# Where does the Yao–Maleki line shape of an optoelectronic oscillator come from?

**Question**

My oscillator is a loop on a silicon chip. A modulator imprints an RF signal on laser light, the light runs through a spiral waveguide with a delay $T$ = 1 ns, and a photodetector, an amplifier and a filter return the signal to the modulator. The selected mode is at $f_0$ = 10 GHz.

For white noise with an input-referred noise-to-carrier density $d\ll T$, the Yao–Maleki formula gives the normalised RF spectrum at an offset $f$ from the mode, and its full width at half maximum, as

$$S(f)=\frac{d}{\left(\dfrac{d}{2T}\right)^2+(2\pi fT)^2},\qquad \Delta f=\frac{d}{2\pi T^2}.\tag{1}$$

The loop gain appears nowhere in it. What is the smallest model that produces this formula, how does that model compare with a loop that has a true delay, and what linewidth does it give for my spiral?

**Answer**

One complex amplitude, damped linearly and driven by white noise, gives (1) with no further approximation. The gain drops out because the amplified noise has to add up to the carrier power. That condition holds the round-trip gain slightly below one, and the term $d/(2T)$ in the denominator is the resulting damping per round trip.

## Conventions and premises

Refer all signals to the amplifier input and express them as currents. Write the RF current as

$$x(t)=\sqrt2\,\mathrm{Re}\!\left[a(t)\,e^{2\pi i f_0t}\right],$$

so that its mean square is $P=\langle|a|^2\rangle$. I call $P$ the carrier power. The offset $f$ is the frequency of the envelope $a$ and takes both signs. The premises are these:

1. The round-trip phase at $f_0$ is a multiple of $2\pi$. The envelope returns after the time $T$, multiplied by a positive factor $g$ that does not depend on frequency.
2. The factor $g$ is constant in time. Saturation sets its value according to the mean power, and it does not follow the fluctuations of $a$.
3. The noise envelope $n(t)$ is additive, Gaussian and white, with zero mean, $\langle n(t)n^*(t')\rangle=\rho\,\delta(t-t')$ and $\langle n(t)n(t')\rangle=0$.
4. The state is stationary, and its power $P$ is given.

With the factor $\sqrt2$ above, $\rho$ is the one-sided density of the RF noise: a band of width $B$ near $f_0$ contains the mean-square current $\rho B$. The noise-to-carrier density is

$$d=\frac{\rho}{P}.$$

Its unit is 1/Hz, which is a time, so $\eta=d/T$ is a pure number. It is the noise power in one free spectral range $1/T$ divided by the carrier power.

Premises 1 to 3 give the loop equation

$$a(t)=g\,a(t-T)+n(t).\tag{2}$$

The normalised spectrum follows from the correlation function by the Wiener–Khinchin theorem for stationary signals:

$$C(\tau)=\langle a(t+\tau)a^*(t)\rangle,\qquad S(f)=\frac1P\int_{-\infty}^{\infty}C(\tau)\,e^{-2\pi if\tau}\,d\tau.\tag{3}$$

Since $C(0)=P$, the area under $S$ is one.

## The smallest model: one mode

Put $g=e^{-\epsilon}$. A stationary state needs $\epsilon>0$, because otherwise the noise of successive round trips accumulates without bound. For a drive proportional to $e^{st}$, equation (2) has the response

$$H(s)=\frac{1}{1-e^{-(\epsilon+sT)}}.$$

Its poles lie at $s_k=(-\epsilon+2\pi ik)/T$ for integer $k$, and each has the residue $1/T$. They are the modes of the loop, spaced by $1/T$ in frequency. The model represents the filter by keeping the pole $k=0$ and discarding the rest of $H$. Its response is $1/(\epsilon+sT)$, and its equation of motion is

$$T\,\frac{da}{dt}=-\epsilon\,a+n(t).\tag{4}$$

**Stationary solution.** Integrating (4) from the distant past gives

$$a(t)=\frac1T\int_0^\infty e^{-\epsilon u/T}\,n(t-u)\,du.$$

Insert this into $C(\tau)$ with $\tau\ge0$. The delta function of premise 3 removes one of the two integrals and leaves

$$C(\tau)=\frac{\rho}{T^2}\int_0^\infty e^{-\epsilon(u+\tau)/T}\,e^{-\epsilon u/T}\,du.$$

Negative delays follow from $C(-\tau)=C^*(\tau)$, so that

$$C(\tau)=\frac{\rho}{2\epsilon T}\,e^{-\epsilon|\tau|/T}.\tag{5}$$

**Eliminating the gain.** Premise 4 requires $C(0)=P$. By (5) this means

$$2\epsilon P=\frac{\rho}{T},\qquad\text{or}\qquad \epsilon=\frac{d}{2T}=\frac{\eta}{2}.\tag{6}$$

This is a power balance. The damping removes power at the rate $2\epsilon P$ per round trip, and the noise supplies $\rho/T$ per round trip. Once $\rho$, $P$ and $T$ are given, the net gain is no longer a free parameter.

**Spectrum.** The Fourier transform (3) of the exponential (5) is

$$S(f)=\frac{2\epsilon/T}{(\epsilon/T)^2+(2\pi f)^2}=\frac{2\epsilon T}{\epsilon^2+(2\pi fT)^2}.$$

By (6), the numerator is $d$ and the first term of the denominator is $(d/2T)^2$. This is the spectrum in (1).

**Width.** The spectrum falls to half its peak where $2\pi|f|T=d/(2T)$, that is, at $f=\pm d/(4\pi T^2)$. The distance between these two points is $\Delta f=d/(2\pi T^2)$, the width in (1). The peak value and the time $\tau_c$ in which $C$ falls by a factor $e$ are

$$S(0)=\frac{4T^2}{d},\qquad \tau_c=\frac{T}{\epsilon}=\frac{2T^2}{d}=\frac{1}{\pi\,\Delta f}.$$

The two powers of $T$ in the width have separate origins. One comes from (6): a longer loop collects noise from a narrower band, so its damping per round trip is smaller. The other converts damping per round trip into damping per unit time.

For $|f|\gg\Delta f$ the spectrum becomes $d/(2\pi fT)^2$. At fixed $d$, doubling the delay therefore divides both the width and the wings by four.

## Comparison with the full delay loop

Now keep the delay in (2). To select one mode, let the noise and the signal occupy one free spectral range, $|f|\le1/(2T)$, with the same noise density $\rho$ inside it. With $\theta=2\pi fT$, the normalised spectrum is $d\,|H|^2$:

$$S_{\rm loop}(f)=\frac{d}{1-2g\cos\theta+g^2}=\frac{d}{(1-g)^2+4g\sin^2(\pi fT)}.\tag{7}$$

The gain has to be fixed afresh, so that this model also carries the power $P$. Expanding $H$ as a geometric series in $g\,e^{-i\theta}$ and multiplying by its complex conjugate gives

$$\frac{1}{1-2g\cos\theta+g^2}=\frac{1}{1-g^2}\sum_{k=-\infty}^{\infty}g^{|k|}e^{ik\theta}.$$

Every term with $k\ne0$ integrates to zero over the band. The area under (7) is therefore $d/[T(1-g^2)]$, and setting it equal to one gives

$$g^2=1-\eta,\tag{8}$$

which requires $d<T$. The same series gives the correlation after $k$ round trips, $C(kT)/P=(1-\eta)^{|k|/2}$. The one-mode model has $e^{-\eta|k|/2}$, and the two decay rates agree to first order in $\eta$.

**Width.** The second form of (7) falls to half its peak where $4g\sin^2(\pi fT)=(1-g)^2$. Provided the argument of the arcsine does not exceed one, the full width is

$$\Delta f_{\rm loop}=\frac{2}{\pi T}\arcsin\frac{1-g}{2\sqrt g}.\tag{9}$$

To expand it, note that the argument equals $\sinh y$ with $y=-\tfrac14\ln(1-\eta)$, and that $\arcsin(\sinh y)=y+y^3/3+\dots$ Dividing by $\Delta f=\eta/(2\pi T)$ gives

$$\frac{\Delta f_{\rm loop}}{\Delta f}=1+\frac{\eta}{2}+\frac{17}{48}\eta^2+O(\eta^3).\tag{10}$$

**Peak.** Equation (8) can be written as $\eta=(1-g)(1+g)$, so the peak heights are in the ratio $S_{\rm loop}(0)/S(0)=(1+g)^2/4$. The table evaluates the comparison for three noise levels.

| $\eta=d/T$ | $g$ | Width ratio from (9) | Width ratio from the three terms of (10) | Peak ratio |
|---|---|---|---|---|
| 0.5 | 0.7071 | 1.4004 | 1.3385 | 0.7286 |
| 0.1 | 0.9487 | 1.0538 | 1.0535 | 0.9493 |
| 0.01 | 0.9950 | 1.0050 | 1.0050 | 0.9950 |

In each row the delay loop has a wider and lower line than the one-mode model, and the difference shrinks with $\eta$.

**The whole line shape.** Dividing (1) by (7) gives

$$\frac{S}{S_{\rm loop}}=\frac{(1-g)^2+4g\sin^2(\pi fT)}{(\eta/2)^2+(2\pi fT)^2}.$$

This is a weighted mean of two quotients: that of the first terms and that of the second terms, with the weights $(\eta/2)^2$ and $(2\pi fT)^2$. A weighted mean lies between the quantities averaged, so throughout the band

$$g\left[\frac{\sin(\pi fT)}{\pi fT}\right]^2\le\frac{S(f)}{S_{\rm loop}(f)}\le\frac{4}{(1+g)^2}.\tag{11}$$

Both bounds tend to one when $\eta\to0$ and $fT\to0$. Equation (1) therefore approximates the delay loop under two conditions: $d\ll T$, as stated in the question, and in addition $|f|\ll1/T$. They are independent, since at the band edge $f=1/(2T)$ the ratio tends to $4/\pi^2$ as $\eta\to0$.

A plateau at the upper bound $4/(1+g)^2$ of (11) appears at the smallest offsets in each curve of $S/S_{\rm loop}$, plotted against $fT$ for $\eta$ = 0.5, 0.1 and 0.01. Its height falls from 1.373 for the strongest noise to 1.005 for the weakest, so the two models come to agree at the line centre. The drop toward the band edge persists however weak the noise, and its end point approaches $4/\pi^2$ from below.

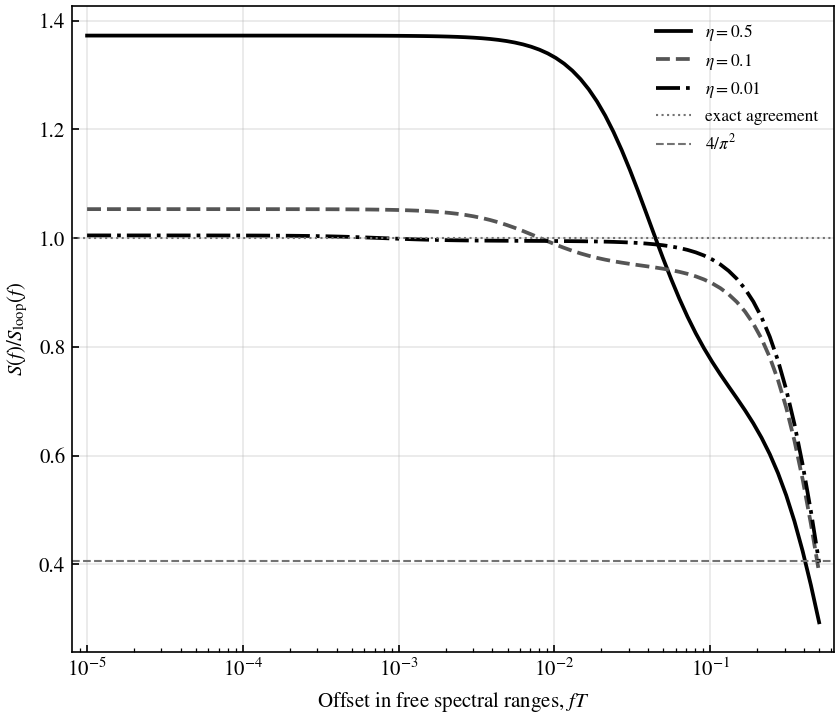

## Numbers for the spiral

Let the spiral supply the whole loop delay. The device parameters below are assumed, so the results belong to this model oscillator.

Take an assumed group index $n_g$ = 4 and an assumed propagation loss of 0.5 dB/cm. The spiral then has the length $L=cT/n_g$ = 7.49 cm and a loss of 3.75 dB. An assumed mean photocurrent of 4 mA for a lossless spiral is reduced to $I$ = 1.69 mA.

Let the noise consist of the shot noise of this current and the Johnson noise of a load $R$ at the temperature $\Theta$ = 300 K. Both are taken as stationary and white, and the Johnson noise is multiplied by a noise factor $F$ that accounts for the amplifier. With the elementary charge $q$ and a peak modulation depth $m$, defined so that the sinusoidal current $mI\cos(2\pi f_0t)$ has the mean square $P$,

$$\rho=2qI+\frac{4Fk_B\Theta}{R},\qquad P=\frac{(mI)^2}{2}.$$

Assume $R$ = 50 Ω, $F$ = 2 and $m$ = 0.5. The shot term is then 5.41 × 10⁻²² A²/Hz, the thermal term is 6.63 × 10⁻²² A²/Hz, and $P$ = 3.56 × 10⁻⁷ A². The one-mode model gives:

| Quantity | Value |
|---|---|
| Noise-to-carrier density $d$ | 3.38 × 10⁻¹⁵ s |
| $\eta=d/T$ | 3.38 × 10⁻⁶ |
| Damping per round trip $\epsilon$ | 1.69 × 10⁻⁶ |
| Coherence time $\tau_c$ | 0.592 ms |
| Round trips in that time, $\tau_c/T$ | 5.92 × 10⁵ |
| **Linewidth** $\Delta f$ | **538 Hz** |
| $f_0/\Delta f$ | 1.86 × 10⁷ |

By (9), the width of the full delay loop exceeds this linewidth by the fraction 1.69 × 10⁻⁶. By (11), the two spectra differ by a fraction of at most 3.3 × 10⁻⁴ for all offsets up to 10 MHz. The next table lists them as $10\log_{10}(S\cdot1\,\mathrm{Hz})$, in decibels relative to the carrier power in one hertz.

| Offset $f$ | One mode, equation (1) | Delay loop, equation (7) |
|---|---|---|
| 0 | -29.27 | -29.27 |
| 10 kHz | -60.68 | -60.68 |
| 1 MHz | -100.67 | -100.67 |
| 100 MHz | -140.67 | -140.53 |
| 500 MHz (band edge) | -154.65 | -150.73 |

The gap of 3.92 dB in the last row is the factor $\pi^2/4$ found above.

## What the constant-gain premise decides

In (4) the amplitude is linear in Gaussian noise with no preferred phase, so it is itself a circular Gaussian variable. The instantaneous power $|a|^2$ is then exponentially distributed, with a standard deviation equal to its mean $P$. The spectrum (1) thus contains amplitude fluctuations as well as phase fluctuations.

To see how this affects the width, replace premise 2 by a different one. Let the real damping $\epsilon$ in (4) respond instantly, so that it holds $|a|=\sqrt P$ without shifting the phase. Put $a=\sqrt P\,e^{i\phi}$, multiply (4) by $e^{-i\phi}$ and take the imaginary part:

$$T\sqrt P\,\frac{d\phi}{dt}=\mathrm{Im}\!\left[n\,e^{-i\phi}\right].$$

By premise 3 the noise divides equally between two quadratures, so the right side is white Gaussian noise with the correlation $(\rho/2)\,\delta(t-t')$. The phase change over a time $\tau$ is Gaussian, with the variance $\sigma^2=d|\tau|/(2T^2)$. Hence

$$\frac{C(\tau)}{P}=e^{-\sigma^2/2}=\exp\!\left(-\frac{d|\tau|}{4T^2}\right),$$

and the transform (3) gives

$$S_{\rm clamp}(f)=\frac{d/2}{\left(\dfrac{d}{4T}\right)^2+(2\pi fT)^2},\qquad \Delta f_{\rm clamp}=\frac{d}{4\pi T^2}.$$

Clamping the amplitude halves both the width and the far wings. For the same spiral and the same noise, the linewidth is 269 Hz with a clamped amplitude, and it has the Yao–Maleki value of 538 Hz with the constant gain of premise 2.